# Strain relaxation by dislocations in SiGe on Si: limits and scaling of the time law

## Premises

I consider a Si$_{1-x}$Ge$_x$ layer of thickness $h$ on a thick Si substrate and count compressive strain as positive. The layer stays solid, uniform and of fixed composition during the anneal. I write its misfit as $f_m=\gamma x$ and model the strain held back by dislocation line tension as $\ell/h$, with constants $\gamma$ and $\ell$. The strain available for relaxation is

$$f=\gamma x-\frac{\ell}{h}=f_m\left(1-\frac{h_c}{h}\right),\qquad h_c=\frac{\ell}{f_m}. \tag{1}$$

I take $h>h_c$, so that $f>0$. Once dislocations have relaxed a strain $s$, the excess strain is $f-s$. Three premises fix the kinetics.

1. New misfit line, of length $\rho$ per unit area in each of two orthogonal directions, relaxes $s=b\rho$, where $b$ is the effective Burgers component. An initial stock $\rho_0$ can multiply but relieves no misfit. I call $s_0=b\rho_0>0$ the seed.
2. Lines glide at the speed $v=v_0e^{-E/k_BT}(f-s)$, with activation energy $E$ and temperature $T$.
3. A unit length of line creates new length $\beta(f-s)$ per unit distance of glide.

Then $d\rho/dt=\beta(f-s)v(\rho+\rho_0)$, and multiplication by $b$ gives

$$\frac{ds}{dt}=K(f-s)^2(s+s_0),\qquad s(0)=0, \tag{2}$$

with $K=K_0e^{-E/k_BT}$ and $K_0=\beta v_0$. Implantation enters the model through the value of $s_0$ at the start of the anneal. I take $f$ and $s_0$ to be independent of temperature, and $K_0$, $E$ and $s_0$ to be independent of $h$ and $x$. The temperature is constant until I introduce a ramp.

## Dimensional analysis

Strains are pure numbers and $K$ is an inverse time, so units make $s$ a function of $Kt$, $f$ and $s_0$. A symmetry removes one more variable. Equation (2) is unchanged if I multiply $s$, $f$ and $s_0$ by $\lambda$ and divide $t$ by $\lambda^2$. The invariant combinations are

$$y=\frac{s}{f},\qquad \delta=\frac{s_0}{f},\qquad \tilde t=Kf^2t,$$

and they obey

$$\frac{dy}{d\tilde t}=(1-y)^2(y+\delta). \tag{3}$$

The seed ratio $\delta$ therefore sets the shape of the curve, while a small or large $K$ stretches or compresses its time axis. I also define

$$a=f+s_0,\qquad \tau=\frac{1}{Ka^2},\qquad \theta=\frac{t}{\tau}=(1+\delta)^2\,\tilde t,\qquad L=\ln\frac1\delta .$$

## The closed law

Separating variables in (2), I use

$$\frac{1}{(f-s)^2(s+s_0)}=\frac{1}{a^2}\left[\frac{1}{s+s_0}+\frac{1}{f-s}\right]+\frac{1}{a(f-s)^2}$$

and integrate from $0$ to $s$:

$$Kt=\frac{1}{a^2}\ln\frac{f(s+s_0)}{s_0(f-s)}+\frac1a\left[\frac{1}{f-s}-\frac1f\right]. \tag{4}$$

The right side rises monotonically from zero and diverges as $s\to f$, so each time corresponds to one value of $s$ below $f$. In scaled form,

$$\theta(y)=\ln\frac{1+y/\delta}{1-y}+(1+\delta)\frac{y}{1-y}. \tag{5}$$

To invert it I introduce $w=(s+s_0)/(f-s)$, which starts at $\delta$ and satisfies $1+w=a/(f-s)$. Equation (4) becomes

$$w+\ln w=\xi,\qquad \xi=\theta-\theta_c,\qquad \theta_c=L-\delta. \tag{6}$$

With the principal branch $W$ of the Lambert function, defined by $We^W=z$,

$$f-s=\frac{a}{1+W(z)},\qquad z=e^{\xi}=\delta\,e^{\delta+\theta}. \tag{7}$$

Plotted as $(f-s)/a$ against $\xi$, all seeds fall on one curve. The seed decides where on that curve the anneal starts.

## The model layer

I take $x$ = 0.3, $h$ = 100 nm and an anneal at 700 °C. The following parameters are assumed, so all numbers below are the model's:

- misfit coefficient $\gamma$ = 0.04;
- line-tension length $\ell$ = 0.1 nm;
- prefactor $K_0$ = 10¹³ s$^{-1}$;
- activation energy $E$ = 2.0 eV;
- seed $s_0$ = 10⁻⁶, representing few initial dislocations.

They give $f_m$ = 0.0120, $h_c$ = 8.33 nm, $f$ = 0.0110 and $\delta$ = 9.09 × 10⁻⁵. The rate constant is $K$ = 439 s$^{-1}$, and the time constant is $\tau$ = 18.8 s.

## Short and long times

**Start.** At $y=0$, equation (3) gives the slope $\delta$, and its derivative gives the curvature $\delta(1-2\delta)$. Hence

$$y=\delta\,\tilde t+\tfrac12\delta(1-2\delta)\,\tilde t^{\,2}+O(\tilde t^{\,3}). \tag{8}$$

Relaxation initially accelerates for $\delta<1/2$ and slows for $\delta>1/2$. The second term matches the first in size at $\tilde t\simeq2$ for a small seed and at $\tilde t\simeq1/\delta$ for a large one.

**Multiplication.** For $z\ll1$, which requires a small seed, iteration of $w=ze^{-w}$ gives $w=z-z^2+O(z^3)$. Since $(s+s_0)/a=w/(1+w)$,

$$\frac{s+s_0}{a}=z-2z^2+O(z^3). \tag{9}$$

The dislocation stock grows exponentially with time constant $\tau$, and the loss of driving strain supplies the relative correction $-2z$. I place the crossover out of this stage at $z=1$, that is at $t_c=\theta_c\tau$, which is 175 s for the model layer.

**Fastest relaxation.** The derivative of the rate (2) with respect to $s$ vanishes where $f-s=2(s+s_0)$, or $w=1/2$. For $\delta<1/2$ this point lies on the trajectory, with

$$s_*=\frac{f-2s_0}{3},\qquad \left.\frac{ds}{dt}\right|_*=\frac{4}{27}Ka^3,\qquad \theta_*=\theta_c+\frac12-\ln2. \tag{10}$$

The model layer reaches its peak rate of 8.66 × 10⁻⁵ s$^{-1}$ after 172 s.

**Tail.** For $\xi\gg1$, iteration of $w=\xi-\ln w$ gives $w\simeq\xi-\ln\xi+(\ln\xi)/\xi$. I insert this in $f-s=a/(1+w)$ and expand for large $\theta$ at fixed $\delta$:

$$f-s=\frac{1}{Kat}\left[1+\frac{\ln\theta+\theta_c-1}{\theta}+O\!\left(\frac{\ln^2\theta}{\theta^2}\right)\right]. \tag{11}$$

The remaining excess strain falls as $1/(Kat)$. The delay $\theta_c$ caused by a small seed survives in the leading correction.

To locate the onset of this tail I use (6) without expansion:

$$Kat\,(f-s)=\frac{\theta}{1+w}=1+\frac{\ln w+\theta_c-1}{1+w}. \tag{12}$$

The derivative of the last fraction has the sign of $2+1/w-\theta_c-\ln w$, so the fraction decreases for all $w\ge1$ if $\theta_c>3$. The model layer has $\theta_c$ = 9.31, and the fraction drops to 0.1 at $t$ = 2730 s. By then the excess strain is 0.76 % of its initial value. At this tolerance the bare $1/(Kat)$ law describes less than the last hundredth of the relaxation.

## Small and large seeds

I write $t_y$ for the time needed to relax the fraction $y$. Equation (5) gives the half time

$$Kf^2t_{1/2}=\frac{\theta_{1/2}}{(1+\delta)^2},\qquad \theta_{1/2}=\ln\left(2+\frac1\delta\right)+1+\delta, \tag{13}$$

which is $t_{1/2}$ = 194 s for the model layer.

**Small seed.** At fixed $y$ and $\delta\ll y$, equation (5) expands to

$$\theta(y)=L+\ln\frac{y}{1-y}+\frac{y}{1-y}+\delta\left[\frac{1}{y(1-y)}-1\right]+O(\delta^2). \tag{14}$$

Setting $y=1/2$ and dividing by $(1+\delta)^2$, I find

$$Kf^2t_{1/2}=L+1-(2L-1)\,\delta+O(\delta^2L). \tag{15}$$

The half time diverges logarithmically as $s_0\to0$, in agreement with (2), which leaves an unseeded layer at $s=0$. To leading order, each factor of ten in the seed shifts the curve by $\tau\ln10$, or 43.4 s in the model.

The first-order term of (14) is symmetric under $y\to1-y$. It cancels together with $L$ in the width of the transition:

$$t_{3/4}-t_{1/4}=\tau\left[2\ln3+\frac83+O(\delta^2)\right]. \tag{16}$$

This width is 91.6 s for the model layer. I call the curve a delayed step when the wait $t_{1/4}\simeq\tau(L-\ln3+1/3)$ exceeds the width. To leading order this requires $\delta<e^{-7/3}/27$, a threshold of 0.0036, and the model layer meets the condition.

**Large seed.** For $\delta\gg1$ I expand $1/(y+\delta)$ in powers of $y/\delta$ in (3) and integrate term by term:

$$Kfs_0t=\frac{y}{1-y}-\frac1\delta\left[\frac{y}{1-y}+\ln(1-y)\right]+O(\delta^{-2}). \tag{17}$$

The leading term gives $f-s=f/(1+Kfs_0t)$, the decay driven by a constant dislocation stock. Multiplication shortens the half time according to

$$Kfs_0\,t_{1/2}=1-\frac{1-\ln2}{\delta}+O(\delta^{-2}). \tag{18}$$

**Crossover of the exponents.** I define the sensitivities $m=-\partial\ln t_{1/2}/\partial\ln s_0$ and $n=-\partial\ln t_{1/2}/\partial\ln f$. The scaling symmetry requires $m+n=2$, and differentiation of (13) gives

$$m=\frac{2\delta}{1+\delta}+\frac{1}{\theta_{1/2}}\left[\frac{1}{1+2\delta}-\delta\right]. \tag{19}$$

For a small seed $m\simeq1/(L+1)$, and for a large seed $m\simeq1-(1-\ln2)/\delta$. The exponent $n$ thus passes from 2 to 1, with the midpoint $m=1/2$ at $\delta$ = 0.204. The model layer has $m$ = 0.0972 and $n$ = 1.90.

To represent different amounts of implantation damage I assume three further seeds and evaluate (5) and (19) at unchanged $f$ and $K$.

| $s_0$ | $\delta$ | $t_{1/4}$ (s) | $t_{1/2}$ (s) | $t_{3/4}$ (s) | $m$ |
|---|---|---|---|---|---|
| 10⁻⁸ | 9.09 × 10⁻⁷ | 248 | 281 | 339 | 0.0671 |
| 10⁻⁶ | 9.09 × 10⁻⁵ | 161 | 194 | 252 | 0.0972 |
| 10⁻⁴ | 0.00909 | 73.5 | 106 | 163 | 0.188 |
| 10⁻² | 0.909 | 6.03 | 15.7 | 39.9 | 0.770 |

Across the first three rows the width $t_{3/4}-t_{1/4}$ changes by 1.8 %, so the added seed mainly removes waiting time. The last row has $\delta>1/2$ and relaxes fastest at the start.

The relaxed fraction $y=s/f$ from (7) is plotted against time for the four seeds of the table, at fixed $f$ = 0.0110 and a temperature of 700 °C. The three smaller seeds give nearly the same step, which comes earlier by about $\tau\ln(100)$ = 87 s for each hundredfold increase in $s_0$. The largest seed relaxes the layer without any wait, and all four curves approach $y=1$ along the slow tail (11).

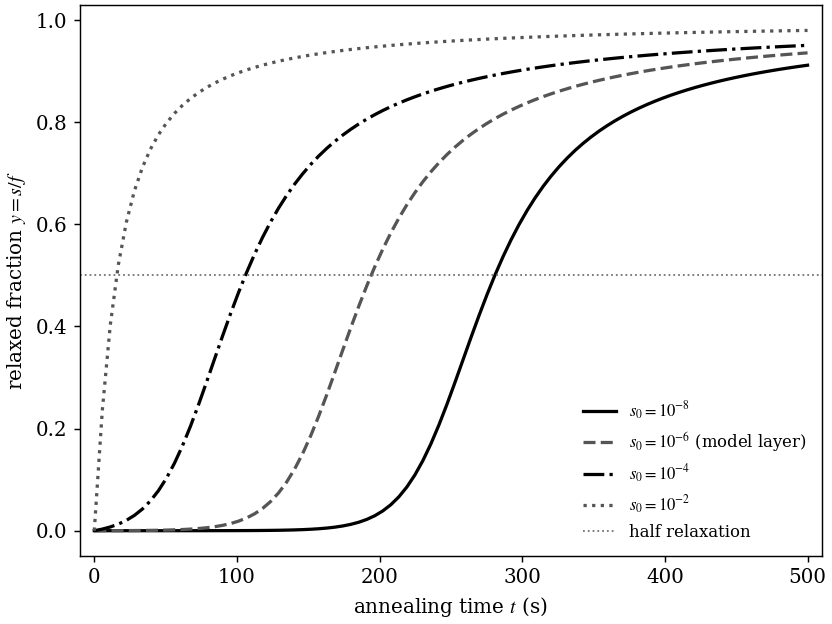

## Thickness and composition

Both parameters act through $f$. Integrating (3) gives

$$t_{1/2}=\frac1K\int_0^{1/2}\frac{dy}{f(1-y)^2(fy+s_0)},$$

whose integrand decreases with $f$. Thicker or more Ge-rich layers therefore reach half relaxation sooner.

**Thick layer.** For $h\gg h_c$, equation (1) lowers $f$ below $f_m$ by the small fraction $h_c/h$, so

$$t_{1/2}=t_\infty\left[1+n_\infty\frac{h_c}{h}+O\!\left(\frac{h_c^2}{h^2}\right)\right]. \tag{20}$$

Here $t_\infty$ and $n_\infty$ are the half time and exponent at $f=f_m$, equal to 164 s and 1.90 in the model. For the chosen thickness, (20) gives 191 s against 194 s from (13).

An anneal shorter than $t_\infty$ cannot half-relax a layer of any thickness. A longer one defines a kinetic critical thickness through (13). For a hold of 600 s I find 16.9 nm, which is 2.02 times $h_c$.

**Nearly critical layer.** As $h\to h_c$, $f\simeq f_m(h-h_c)/h_c$. While $s_0\ll f\ll f_m$, equation (15) makes the half time grow as $(L+1)(h-h_c)^{-2}$. Once $f\ll s_0$, equation (18) takes over and the divergence weakens to $(h-h_c)^{-1}$. I mark this crossover by the loss of the accelerating stage at $f=2s_0$:

$$\frac{h-h_c}{h_c}=\frac{2s_0}{f_m-2s_0}. \tag{21}$$

In the model this relative margin is 1.67 × 10⁻⁴.

**Composition.** At fixed thickness, $f=\gamma(x-x_c)$ with $x_c=\ell/(\gamma h)$, here 0.0250. The same two power laws hold in $x-x_c$, with the crossover at $x-x_c=2s_0/\gamma$. The chain rule gives $-\partial\ln t_{1/2}/\partial\ln x=nf_m/f$, which is 2.08 for the model layer.

## Temperature and heating rate

Let $\Lambda=E/k_BT$, equal to 23.8 at the chosen temperature. A change to $T'=T+\Delta T$ multiplies every $t_y$ by the same factor:

$$\ln\frac{t_y(T')}{t_y(T)}=\Lambda\left(\frac{T}{T'}-1\right)=-\Lambda\frac{\Delta T}{T}\left[1-\frac{\Delta T}{T}+\dots\right]. \tag{22}$$

The temperature scale for a factor $e$ in time is $T/\Lambda$, or 40.8 K. Raising the seed from 10⁻⁶ to 10⁻⁴ shortens the half time by a factor of 1.83. By the unexpanded form of (22), cooling by 24 K restores it.

Solving (13) for the temperature at which a hold of length $t$ gives half relaxation, I obtain

$$T_{1/2}=\frac{E}{k_B\ln\left(K_0a^2t/\theta_{1/2}\right)}, \tag{23}$$

provided $K_0a^2t>\theta_{1/2}$. For a hold of 1 s the model gives 976 °C.

If the temperature varies, (2) still separates, and (4) holds with $Kt$ replaced by $\int K\,dt$. I take a linear ramp of rate $r$, extended down to zero temperature and ending at $T$. With the substitution $q=\Lambda(T/T'-1)$ for the running temperature $T'$, the ramp is equivalent to a hold at $T$ of length

$$t_r=\frac{T}{\Lambda r}\,J,\qquad J=\int_0^\infty\frac{e^{-q}\,dq}{(1+q/\Lambda)^2}. \tag{24}$$

For $p\ge0$, $(1+p)^{-2}$ lies between $1-2p$ and $1-2p+3p^2$. Therefore

$$1-\frac{2}{\Lambda}<J<1-\frac{2}{\Lambda}+\frac{6}{\Lambda^2},$$

and the model value is $J$ = 0.925. The crossover between fast and slow heating lies at $t_r=t_{1/2}$, or $r_c=TJ/(\Lambda t_{1/2})$, which is 0.195 K/s. For $r<r_c$ the layer is half relaxed before the ramp ends. For $r>r_c$ the hold needed for half relaxation is $t_{1/2}-t_r$, and a ramp of 50 K/s shortens it by 0.755 s.